## Recapture-limited destruction: a two-state model for SF₆ with H₂

### Premises

- Parent $P$ = SF₆, radical $R$ = SF₅. The letters also stand for number densities.
- The discharge breaks the parent, SF₆ → SF₅ + F, with first-order constant $k_1$.
- Recapture, SF₅ + F → SF₆, has the effective two-body coefficient $k_r$ at fixed total gas density. Its first-order constant is $r=k_r[\mathrm F]$.
- Scavenging or further breakup removes the radical for good with constant $k_s$. "Destroyed" means removed by this step.
- The gas is well mixed, without outflow. $k_1$, $r$ and $k_s$ are positive and constant in time.

**General statement.** If the radical is quasi-steady, the net destruction constant of the parent is

$$k_{\rm net}=\frac{k_1k_s}{k_s+k_r[\mathrm F]} .$$

### The smallest model

Two states and one sink:

$$\dot P=-k_1P+rR,\qquad \dot R=k_1P-(r+k_s)R .$$

Setting $\dot R=0$ gives $R=k_1P/(r+k_s)$. Inserted in the first equation, this gives $\dot P=-k_{\rm net}P$, the general statement.

**Where it holds without approximation.** Feed the parent at a constant rate $f$ and wait for the steady state. Then

$$f=k_sR=k_{\rm net}P .$$

Both time derivatives vanish, so no separation of time scales is needed.

**Counting argument.** A radical is destroyed before recapture with probability

$$E=\frac{k_s}{k_s+r}.$$

The number $n$ of breakups per destroyed parent is geometrically distributed, with mean

$$\sum_{n=1}^{\infty}nE(1-E)^{n-1}=\frac1E .$$

Each stay as parent lasts $1/k_1$ on average. The mean total time spent as parent is therefore $1/(k_1E)=1/k_{\rm net}$.

### Closed solution without feed

Start with $P(0)=P_0$, $R(0)=0$. The decay constants are

$$\lambda_\pm=\tfrac12\left[\Sigma\pm\sqrt{\Sigma^2-4k_1k_s}\right],\qquad \Sigma=k_1+r+k_s .$$

The radicand equals $(k_1-k_s)^2+r^2+2r(k_1+k_s)>0$, so the two constants are real and distinct. The densities are

$$\frac{P}{P_0}=\frac{(\lambda_+-k_1)e^{-\lambda_-t}+(k_1-\lambda_-)e^{-\lambda_+t}}{\lambda_+-\lambda_-},$$

$$\frac{R}{P_0}=\frac{k_1\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right)}{\lambda_+-\lambda_-}.$$

Integration over all times gives

$$\int_0^\infty\frac{P}{P_0}\,dt=\frac{r+k_s}{k_1k_s}=\frac1{k_{\rm net}},$$

in agreement with the counting argument.

### Comparison with the quasi-steady rate

The late decay runs at $\lambda_-$, which differs from $k_{\rm net}$. Two steps bound it.

1. Let $g(\lambda)=\lambda^2-\Sigma\lambda+k_1k_s$, with zeros $\lambda_\pm$. Since $(r+k_s)k_{\rm net}=k_1k_s$, one finds $g(k_{\rm net})=k_{\rm net}(k_{\rm net}-k_1)<0$. Hence $\lambda_-<k_{\rm net}<\lambda_+$.
2. From $\lambda_-\lambda_+=k_1k_s$ and $\lambda_+<\Sigma$ follows $\lambda_->k_1k_s/\Sigma$.

Together:

$$\frac{k_1k_s}{k_1+r+k_s}<\lambda_-<k_{\rm net},\qquad 0<\frac{k_{\rm net}-\lambda_-}{\lambda_-}<\frac{k_1}{r+k_s}.$$

The quasi-steady rate thus approaches the late decay constant when $k_1\ll r+k_s$.

### H₂ acts twice

Let $h$ be the H₂ density, held constant by its feed. The model gives hydrogen two actions and leaves $k_1$ unchanged.

**It lowers F.** A separate fluorine source supplies F at rate $G$ per volume. F is lost at the walls with constant $k_w$ and by F + H₂ → HF + H with coefficient $k_F$. In steady state

$$[\mathrm F]=\frac{G}{k_w+k_Fh}.$$

**It removes SF₅.** All removal by hydrogen species is lumped into one term proportional to $h$, beside the breakup constant $k_b$:

$$k_s=k_b+k_qh .$$

The odds of destruction against recapture are then

$$\frac{k_s}{r}=\frac{(k_b+k_qh)(k_w+k_Fh)}{k_rG}.$$

Relative to $h=0$, the odds grow by the **product**

$$\left(1+\frac{k_qh}{k_b}\right)\left(1+\frac{k_Fh}{k_w}\right).$$

The rate $k_{\rm net}=k_1E$ grows by a smaller factor, because the denominator of $E=\text{odds}/(1+\text{odds})$ grows with the odds.

### Numbers

All parameters are assumed; the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $k_1$ | 5 s⁻¹ |
| $k_b$ | 10 s⁻¹ |
| $k_w$ | 500 s⁻¹ |
| $k_r$ | 10⁻¹¹ cm³ s⁻¹ |
| $k_F$ | 2 × 10⁻¹¹ cm³ s⁻¹ |
| $k_q$ | 3 × 10⁻¹³ cm³ s⁻¹ |
| $G$ | 5 × 10¹⁵ cm⁻³ s⁻¹ |
| $h$ | 10¹⁴ cm⁻³ |
| $P_0$ | 10¹³ cm⁻³ |

The F balance omits F exchanged with the SF₆/SF₅ pair. For the run without feed, $P\le P_0$ gives $R\le k_1P_0/(r+k_s)$. Breakup of the parent and recapture therefore each exchange F at a rate of at most $k_1P_0$, which is 0.0100 of $G$. F released by later breakup of the products is left out as a premise.

Hydrogen lowers [F] from 1.00 × 10¹³ to 2.00 × 10¹² cm⁻³. The middle rows of the next table switch on one action at a time.

| Case | $r$ (s⁻¹) | $k_s$ (s⁻¹) | $E$ | $k_{\rm net}$ (s⁻¹) | $\lambda_-$ (s⁻¹) |
|---|---|---|---|---|---|
| no H₂ | 100 | 10 | 0.0909 | 0.455 | 0.436 |
| F lowered | 20 | 10 | 0.333 | 1.67 | 1.49 |
| SF₅ scavenged | 100 | 40 | 0.286 | 1.43 | 1.39 |
| both | 20 | 40 | 0.667 | 3.33 | 3.24 |

- The odds rise by the factors 5 (less F) and 4 (scavenging), together 20.
- The net constant rises by the factor 7.33.
- With both actions, $k_{\rm net}$ exceeds $\lambda_-$ by 2.94 %. The bound $k_1/(r+k_s)$ allows 8.33 %.
- The mean number of breakups per destroyed SF₆ falls from 11 to 1.50.

### H₂ density for half the breakup rate

$k_{\rm net}=k_1/2$ requires $k_s=r$, hence

$$k_qk_Fh^2+(k_bk_F+k_qk_w)h-(k_rG-k_bk_w)=0 .$$

If $k_rG>k_bk_w$, that is, if recapture beats breakup without H₂, there is one positive root:

$$h_{1/2}=\frac{-B+\sqrt{B^2+4k_qk_F(k_rG-k_bk_w)}}{2k_qk_F},\qquad B=k_bk_F+k_qk_w .$$

The model gives $h_{1/2}$ = 6.22 × 10¹³ cm⁻³.

How far does each action of H₂ raise $k_{\rm net}$ on its own, compared with both together? The plot shows $k_{\rm net}$ against $h$ for the three cases, with $k_1$ = 5 s⁻¹ and the other parameters fixed at their assumed values. With both actions the curve crosses $k_1/2$ at $h_{1/2}$, while either action alone stays below $k_1/2$ over the whole range shown.

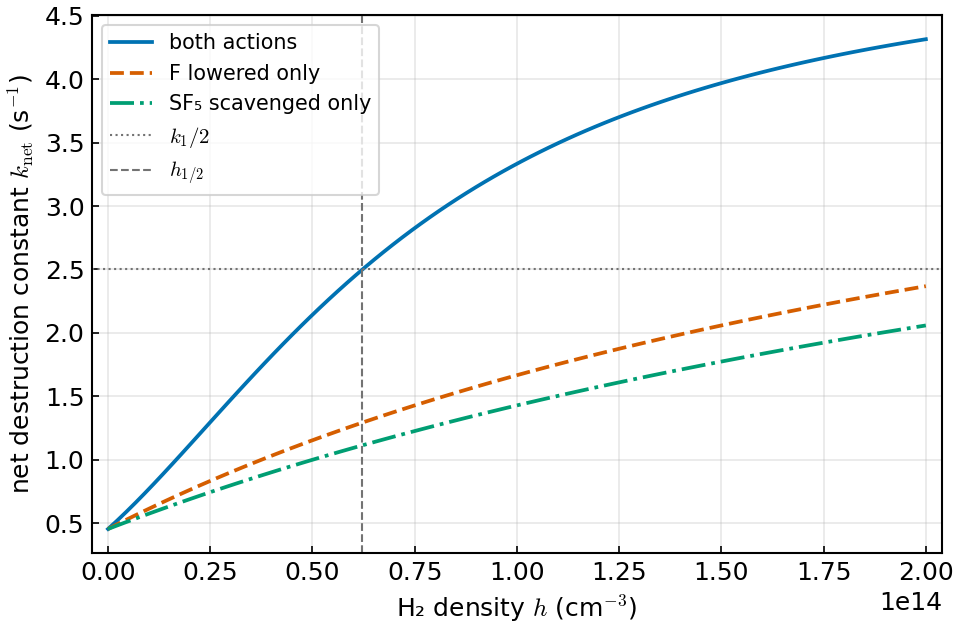

### Transfer to CF₄

Put $P$ = CF₄ and $R$ = CF₃, with their own $k_1$, $k_r$ and $k_s$. Under the same premises the two rate equations are unchanged, and so are $k_{\rm net}$, $\lambda_\pm$ and the bounds.